Dear colleague,

Five gallium doses measured behind an oxide, together with the oxide thickness, determine both the diffusivity in the layer and the concentration at its exposed face. Here is the inversion, with the errors it inherits from the data.

**The data.** These readings are made for the exercise, so what we infer describes a model oxide. Five wafers share an oxide thickness $d$ of 200 nm and are exposed to gallium at 1050 °C. The dose $Q$ is the number of atoms per unit area collected in the silicon after time $t$.

| $t$ (s) | $Q$ (cm⁻²) |
|---|---|
| 5400 | 2.72 × 10¹³ |
| 7200 | 4.05 × 10¹³ |
| 9000 | 5.21 × 10¹³ |
| 10800 | 6.55 × 10¹³ |
| 12600 | 7.76 × 10¹³ |

Each dose has an independent scatter $\sigma$ of 5 × 10¹¹ cm⁻². The common dose calibration has a relative error $\epsilon_k$ of 5%, and the common thickness a relative error $\epsilon_d$ of 2%. All errors are mutually independent standard deviations; I take the times as error-free.

**The model.** Let the concentration in $0<x<d$ obey $\partial_t C=D\,\partial_x^2C$, with constant $D$ and $d$. The oxide is initially clean. From $t=0$ the source holds $C(0,t)=C_0$ just inside the oxide, and the silicon is assumed to be a perfect sink, $C(d,t)=0$.

The steady profile is $C_0(1-x/d)$, with sine coefficients $2C_0/(n\pi)$. Subtracting these modes, each decaying at its own rate, satisfies the initial condition:

$$C=C_0\left[1-\frac xd-\frac2\pi\sum_{n=1}^\infty\frac1n\sin\frac{n\pi x}{d}\,e^{-n^2\pi^2Dt/d^2}\right].$$

The flux into the silicon, $J=-D\,\partial_xC$ at $x=d$, is for $t>0$

$$J=\frac{DC_0}{d}\left[1+2\sum_{n=1}^\infty(-1)^ne^{-n^2\pi^2Dt/d^2}\right].$$

Integrate from a small positive time and let that time go to zero, which the uniform convergence of the integrated series permits. With $\sum(-1)^{n+1}/n^2=\pi^2/12$,

$$Q=S(t-\tau)+R(t),\qquad S=\frac{DC_0}{d},\qquad \tau=\frac{d^2}{6D},$$

$$R(t)=\frac{12S\tau}{\pi^2}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2t/(6\tau)}.$$

The terms alternate and shrink, so $R$ lies between zero and its first term. At long times the dose therefore approaches a straight line that crosses the time axis at the lag $\tau$.

**The inversion.** Drop $R$ for now. For $N=5$ points with means $\bar t$ and $\bar Q$, and with $W=\sum_i(t_i-\bar t)^2$, least squares gives

$$S=\frac1W\sum_i(t_i-\bar t)\,Q_i,\qquad \tau=\bar t-\frac{\bar Q}{S}.$$

Defining $B=S\tau=S\bar t-\bar Q$, we obtain

$$D=\frac{d^2}{6\tau},\qquad C_0=\frac{6B}{d},\qquad P\equiv DC_0=Sd.$$

Your readings give a slope of 6.99 × 10⁹ cm⁻² s⁻¹ and a lag of 1480 s. The squared residuals, summed and divided by $\sigma^2$, give $\chi^2$ = 2.7 for three degrees of freedom.

**How the errors carry through.** Both $\bar Q$ and $S$ are linear in the doses, so the scatter gives them variances $\sigma^2/N$ and $\sigma^2/W$. Their covariance vanishes because $\sum_i(t_i-\bar t)=0$. Working to first order in all errors,

$$\delta\tau=\frac{(\bar t-\tau)\,\delta S-\delta\bar Q}{S},\qquad \delta B=\bar t\,\delta S-\delta\bar Q,$$

and hence

$$\sigma_\tau=\frac\sigma S\sqrt{\frac1N+\frac{(\bar t-\tau)^2}{W}},$$

which is 100 s. Moving all five times later at fixed spacing would increase this error, since the extrapolation would be longer.

A fractional calibration error $\kappa$ multiplies $\bar Q$ and $S$ alike and cancels from $\tau$. Including it and the thickness error,

$$\frac{\delta D}{D}=2\frac{\delta d}{d}-\frac{\delta\tau}{\tau},\qquad \frac{\delta C_0}{C_0}=\frac{\delta B}{B}-\frac{\delta d}{d}+\kappa,\qquad \frac{\delta P}{P}=\frac{\delta S}{S}+\frac{\delta d}{d}+\kappa,$$

where $\delta S$ and $\delta B$ denote the scatter contributions. Squaring and averaging yields the relative variances

$$r_D^2=4\epsilon_d^2+\frac{\sigma^2}{B^2}\left[\frac1N+\frac{(\bar t-\tau)^2}{W}\right],$$

$$r_C^2=\epsilon_d^2+\epsilon_k^2+\frac{\sigma^2}{B^2}\left[\frac1N+\frac{\bar t^{\,2}}{W}\right],\qquad r_P^2=\epsilon_d^2+\epsilon_k^2+\frac{\sigma^2}{S^2W}.$$

| Parameter | Inferred value | Relative error |
|---|---|---|
| $D$ | 4.5 × 10⁻¹⁴ cm²/s | 7.9% |
| $C_0$ | 3.1 × 10¹⁸ cm⁻³ | 9.6% |
| $P$ | 1.40 × 10⁵ cm⁻¹ s⁻¹ | 5.5% |

The product is better determined than either factor because their errors are anticorrelated:

$$\left\langle\frac{\delta D}{D}\,\frac{\delta C_0}{C_0}\right\rangle=-2\epsilon_d^2-\frac{\sigma^2}{B^2}\left[\frac1N+\frac{\bar t(\bar t-\tau)}{W}\right].$$

Dividing by $r_Dr_C$ gives a correlation coefficient of −0.82.

**The dropped remainder.** With the inferred parameters, your earliest point lies at 3.7 lags, where $R$ is at most about 3.1 × 10¹⁰ cm⁻², less than a tenth of $\sigma$. Subtracting $R(t_i)$ from each dose and refitting raises the lag by 4.9 s, less than a tenth of $\sigma_\tau$.

**One more wafer.** A source that started late would add its delay to the fitted lag without bending the asymptote, and we would underestimate $D$. You can probe this with an exposure lasting $\tau$. If the whole lag were a delay followed at once by steady flux, that wafer would hold no gallium. If the lag is diffusive, it should hold $Q(\tau)=R(\tau)$, which is 0.234 times $S\tau$, or 2.4 × 10¹² cm⁻².

This test rests on the split $Q=S(t-\tau)+R(t)$, so I have plotted the full dose and its straight asymptote with your five readings, using the fitted $S$ of 6.99 × 10⁹ cm⁻² s⁻¹ and $\tau$ of 1480 s. Where your readings lie, the two curves are indistinguishable. They part only at short times: at $t=\tau$ the line crosses zero, while diffusion has already carried gallium into the silicon.

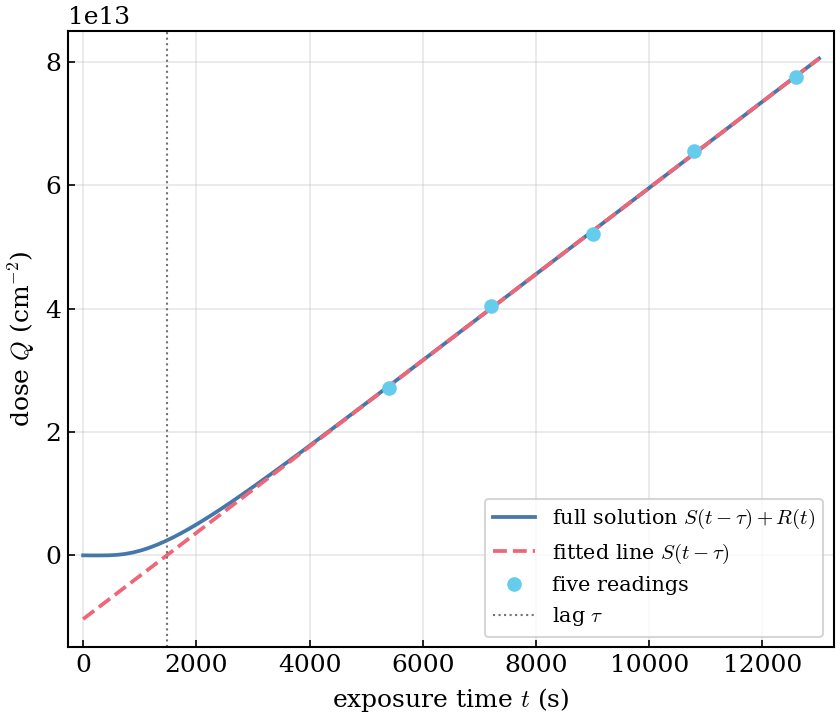

With best regards